# How does the sticking probability fix the rate, energy and direction of thermal desorption?

Suppose I know the probability $S(E,\theta)$ that a molecule sticks when it hits a surface with translational energy $E$ at polar angle $\theta$. How do I get from it the desorption flux and its distribution in energy and angle? I would like to see every step, including the case of a step barrier in the normal energy.

My own case is H₂ on a Pd(100) contact surface, which I want to treat as non-activated. Can the desorbing molecules then have a mean energy below $2kT$, although gas and surface are in equilibrium?

---

## Answer

Desorption is the time reverse of sticking, so the desorbing flux is the equilibrium flux of the gas weighted by $S$. Its mean energy lies below $2kT$ if $S$ decreases with energy. Both statements follow from four premises.

### Premises and conventions

1. **Equilibrium.** A flat surface at temperature $T$ is in equilibrium with an ideal gas of molecules of mass $m$, number density $n$ and pressure $P=nkT$, where $k$ is Boltzmann's constant. Translation in the gas is classical. The surface carries the coverage that belongs to $P$ and $T$, and $S$ refers to this coverage and temperature.
2. **Counting plane.** Fluxes are counted per unit area at a plane beyond the range of the surface forces. Gas molecules do not collide with each other between this plane and the surface.
3. **Two fates.** An incoming molecule either enters the adsorbed state (it sticks) or returns without having entered it (it scatters). An outgoing molecule has either scattered or come from the adsorbed state (it has desorbed). For H₂ the adsorbed state consists of adsorbed atoms, and all fluxes count molecules.
4. **Microscopic reversibility.** The dynamics is invariant under time reversal, so in equilibrium each process occurs at the same rate as its reverse.

The angle $\theta$ lies between the outward normal $z$ and the velocity of an outgoing molecule, or the reversed velocity of an incoming one. Plain brackets $\langle\cdots\rangle$ denote averages over the incident flux, and $\langle\cdots\rangle_{\rm d}$ averages over the desorbing flux.

### Step 1: the equilibrium flux

The Maxwell distribution of velocities is

$$f(\mathbf v)=\left(\frac{m}{2\pi kT}\right)^{3/2}e^{-mv^2/2kT}.$$

Molecules with velocity in $d^3v$ cross the plane at the rate $n f(\mathbf v)\,|v_z|\,d^3v$. Integration over $v_x$, $v_y$ and one sign of $v_z$ gives the total flux in either direction:

$$\Phi=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v_z\,e^{-mv_z^2/2kT}\,dv_z=\frac{P}{\sqrt{2\pi mkT}}.\tag{1}$$

To resolve it in energy and solid angle, write $|v_z|=v\cos\theta$ and $d^3v=v^2\,dv\,d\Omega$. With $E=mv^2/2$ we have $v^3\,dv=2E\,dE/m^2$, and therefore

$$\frac{d^2\Phi}{dE\,d\Omega}=\Phi\,\frac{\cos\theta}{\pi}\,w(E),\qquad w(E)=\frac{E}{(kT)^2}\,e^{-E/kT}.\tag{2}$$

The factor $\cos\theta/\pi$ integrates to one over the hemisphere, and $w$ integrates to one over $E$. The mean energy of this flux is $\int_0^\infty E\,w\,dE=2kT$.

### Step 2: detailed balance, channel by channel

Let a channel specify the velocity and the internal (rotational and vibrational) state of a molecule. Write $a$ for incoming channels, $b$ for outgoing ones and a bar for time reversal. Sums over channels include the integral over velocity.

The equilibrium flux in a channel is $j=n\,p\,f(\mathbf v)|v_z|$, where $p$ is the Boltzmann population of the internal state. Time reversal changes neither $|v_z|$ nor any energy, so $j(\bar b)=j(b)$.

Let $R(a\to b)$ be the probability of scattering from $a$ into $b$, with any exchange of energy with the solid included. By premise 3,

$$\sum_b R(a\to b)=1-S(a).$$

The reverse of an event that avoids the adsorbed state also avoids it. Premise 4 therefore applies to the scattering events by themselves:

$$j(a)\,R(a\to b)=j(\bar b)\,R(\bar b\to\bar a).$$

Now sum over $a$. As $a$ runs through the incoming channels, $\bar a$ runs through the outgoing ones, so the flux scattered into $b$ is

$$j_{\rm sc}(b)=j(\bar b)\sum_a R(\bar b\to\bar a)=j(b)\,[1-S(\bar b)].\tag{3}$$

In equilibrium the whole outgoing flux in $b$ is $j(b)$. The part that scattering does not supply is desorption:

$$j_{\rm d}(b)=j(b)-j_{\rm sc}(b)=S(\bar b)\,j(b).\tag{4}$$

### Step 3: the desorption rate and its distribution

Define $S(E,\theta)$ as the sticking probability averaged over azimuth and over the Boltzmann populations of the internal states. Sum (4) over internal states, average it over azimuth and insert (2). The desorption flux $J$ is then distributed as

$$\boxed{\frac{d^2J}{dE\,d\Omega}=\frac{\Phi}{\pi(kT)^2}\,S(E,\theta)\,E\cos\theta\,e^{-E/kT}}\tag{5}$$

This is a distribution per unit solid angle, with $d\Omega=2\pi\sin\theta\,d\theta$ for a ring of directions. To integrate it, introduce the angular average

$$s(E)=2\int_0^{\pi/2}S(E,\theta)\cos\theta\sin\theta\,d\theta .$$

The total rate becomes

$$\boxed{J=\frac{\langle S\rangle\,P}{\sqrt{2\pi mkT}}},\qquad \langle S\rangle=\int_0^\infty s(E)\,w(E)\,dE.\tag{6}$$

Desorption into vacuum requires a fifth premise: the adsorbed layer stays internally equilibrated, and its desorption is set by its coverage and temperature, whether or not gas is present. Equations (5) and (6) then carry over, with $P$ the pressure that would be in equilibrium with the current coverage.

### Step 4: the mean energy

For $\langle S\rangle>0$, equation (5) gives

$$\langle E\rangle_{\rm d}=\frac{1}{\langle S\rangle}\int_0^\infty E\,s(E)\,w(E)\,dE .$$

Its difference from $2kT$ can be written as

$$\langle E\rangle_{\rm d}-2kT=\frac{1}{2\langle S\rangle}\int_0^\infty\!\!\int_0^\infty (E-E')\,[s(E)-s(E')]\,w(E)\,w(E')\,dE\,dE'.\tag{7}$$

To verify this, multiply out the two differences. The terms $E\,s(E)$ and $E's(E')$ each integrate to $\langle S\rangle\langle E\rangle_{\rm d}$, and the two cross terms each integrate to $-2kT\langle S\rangle$.

If $s$ increases with energy, the integrand is nonnegative and the mean energy exceeds $2kT$. If $s$ is constant, the mean energy equals $2kT$. If $s$ decreases, the mean energy lies below $2kT$.

### Step 5: sticking that depends on the normal energy

Suppose from here on that $S$ is a function of the normal energy $E_\perp=E\cos^2\theta$, and write $E_\parallel=E\sin^2\theta$ for the remainder. The Jacobian of this change of variables gives

$$dE_\perp\,dE_\parallel=2E\sin\theta\cos\theta\,dE\,d\theta .$$

After integration over azimuth, (5) factorises:

$$dJ=\Phi\;S(E_\perp)\,e^{-E_\perp/kT}\,\frac{dE_\perp}{kT}\;e^{-E_\parallel/kT}\,\frac{dE_\parallel}{kT}.$$

The parallel factor integrates to one and contributes a mean energy $kT$. With $y=E_\perp/kT$ this leaves

$$\langle S\rangle=\int_0^\infty S\,e^{-y}\,dy,\qquad \langle E\rangle_{\rm d}=kT+\frac{kT}{\langle S\rangle}\int_0^\infty y\,S\,e^{-y}\,dy.\tag{8}$$

For the angular law, integrate (5) over $x=E/kT$ at fixed direction:

$$\frac{dJ}{d\Omega}=\frac{\Phi\cos\theta}{\pi}\int_0^\infty S\,x\,e^{-x}\,dx.\tag{9}$$

Let $A(\theta)$ be this quantity divided by its value at $\theta=0$. A constant $S$ gives $A=\cos\theta$.

### Step 6: the step barrier

Take $S=1$ for $E_\perp>E_0$ and $S=0$ otherwise, and set $\varepsilon=E_0/kT$. The integrals needed are

$$\int_u^\infty e^{-y}\,dy=e^{-u},\qquad \int_u^\infty y\,e^{-y}\,dy=(1+u)\,e^{-u}.$$

In (8) the lower limit is $u=\varepsilon$, so

$$\boxed{\langle S\rangle=e^{-\varepsilon},\qquad \langle E\rangle_{\rm d}=kT+(1+\varepsilon)\,kT=E_0+2kT}\tag{10}$$

In (9) a molecule at angle $\theta$ needs $E>E_0/\cos^2\theta$. The lower limit is thus $u=\varepsilon/\cos^2\theta$, and

$$\frac{dJ}{d\Omega}=\frac{\Phi\cos\theta}{\pi}\left(1+\frac{\varepsilon}{\cos^2\theta}\right)e^{-\varepsilon/\cos^2\theta}.$$

Divide by the value along the normal, $\Phi(1+\varepsilon)e^{-\varepsilon}/\pi$, and use $1/\cos^2\theta=1+\tan^2\theta$:

$$\boxed{A(\theta)=\frac{\varepsilon+\cos^2\theta}{(\varepsilon+1)\cos\theta}\,e^{-\varepsilon\tan^2\theta}}\tag{11}$$

The ratio $A/\cos\theta$ is proportional to $(1+u)e^{-u}$, whose derivative $-ue^{-u}$ is negative. For $E_0>0$ the limit $u$ grows with $\theta$, so the distribution is narrower than a cosine. At $E_0=0$, equations (10) and (11) reduce to $\langle S\rangle=1$, $\langle E\rangle_{\rm d}=2kT$ and $A=\cos\theta$.

### Step 7: non-activated sticking

As a model without a threshold, in which slow molecules stick more readily than fast ones, take

$$S=S_a+S_b\,e^{-E_\perp/E_s},\qquad \gamma=\frac{kT}{E_s},$$

with positive constants $S_a$, $S_b$, $E_s$ and $S_a+S_b\le1$. In (8) the second term of $S$ replaces $e^{-y}$ by $e^{-(1+\gamma)y}$. The two integrals are then $S_a+S_b/(1+\gamma)$ and $S_a+S_b/(1+\gamma)^2$, which gives

$$\langle S\rangle=S_a+\frac{S_b}{1+\gamma},\qquad \langle E\rangle_{\rm d}=2kT-\frac{S_b\,\gamma}{(1+\gamma)^2\langle S\rangle}\,kT.\tag{12}$$

The mean energy is below $2kT$, as (7) requires. In (9) the same term replaces $e^{-x}$ by $e^{-(1+\gamma\cos^2\theta)x}$, so

$$A(\theta)=\cos\theta\;\frac{S_a+S_b/(1+\gamma\cos^2\theta)^2}{S_a+S_b/(1+\gamma)^2}.\tag{13}$$

The fraction grows with $\theta$, so this distribution is broader than a cosine.

The scattered molecules make up the energy deficit of the desorbing ones. By (3) and (4) the two fluxes add up to the equilibrium flux, so their mean energies obey

$$\langle S\rangle\langle E\rangle_{\rm d}+\bigl(1-\langle S\rangle\bigr)\langle E\rangle_{\rm sc}=2kT.\tag{14}$$

The outgoing molecules together carry away the same translational energy as the incoming ones bring.

### Numerical illustration: a model of H₂ on Pd(100)

Take H₂, of mass 2.016 amu, at $T$ = 400 K and $P$ = 0.001 Pa. Describe the surface at its equilibrium coverage by the model of Step 7, with the assumed parameters $S_a$ = 0.2, $S_b$ = 0.5 and $E_s$ = 50 meV. For contrast, the last column uses a step barrier with an assumed height $E_0$ = 200 meV. The results are those of these models and are not measured properties of palladium.

Equation (1) gives an incident flux of 9.28 × 10¹⁵ molecules per cm² per second, with a mean energy $2kT$ = 68.9 meV. The dimensionless parameters are $\gamma$ = 0.689 and $\varepsilon$ = 5.80. Equations (6) and (10) to (13) then give:

| Quantity | Non-activated model | Step barrier |
|---|---|---|
| $\langle S\rangle$ | 0.496 | 0.00302 |
| $J$ in cm⁻² s⁻¹ | 4.60 × 10¹⁵ | 2.80 × 10¹³ |
| $\langle E\rangle_{\rm d}$ in meV | 60.5 | 269 |
| $\langle E\rangle_{\rm d}/kT$ | 1.76 | 7.80 |
| $A(\pi/4)$, against 0.707 for a cosine | 0.898 | 0.00396 |

In the non-activated model the molecules desorb in a distribution broader than a cosine, with a mean energy 12 % below $2kT$. By (14) the scattered molecules leave with a mean energy of 77.2 meV, above $2kT$, and the combined outgoing flux has the equilibrium mean of 68.9 meV.

How far does the desorbing flux depart from the cosine law in each direction? The figure shows $A(\theta)/\cos\theta$, which equals one for a constant $S$, at $T$ = 400 K for the non-activated model (13) with $\gamma$ = 0.689 and for the step barrier (11) with $\varepsilon$ = 5.80. In the non-activated model the ratio rises with $\theta$ and approaches 1.87 at grazing angles, whereas for the step barrier it has already fallen to 0.00560 at $\theta=\pi/4$.

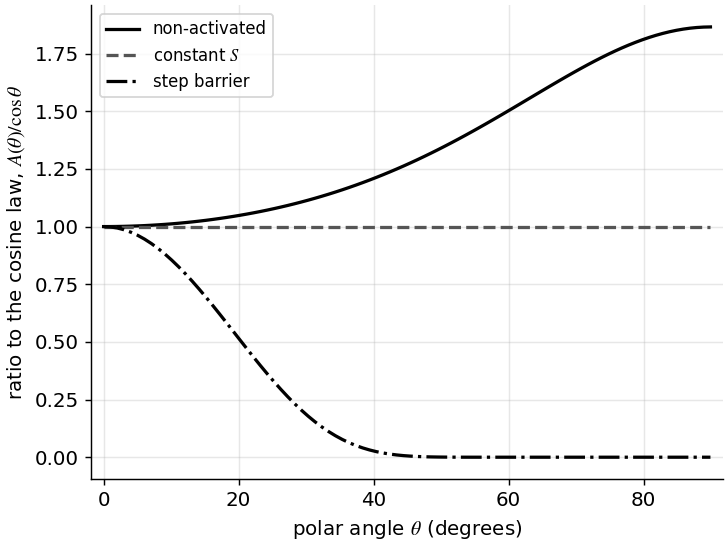

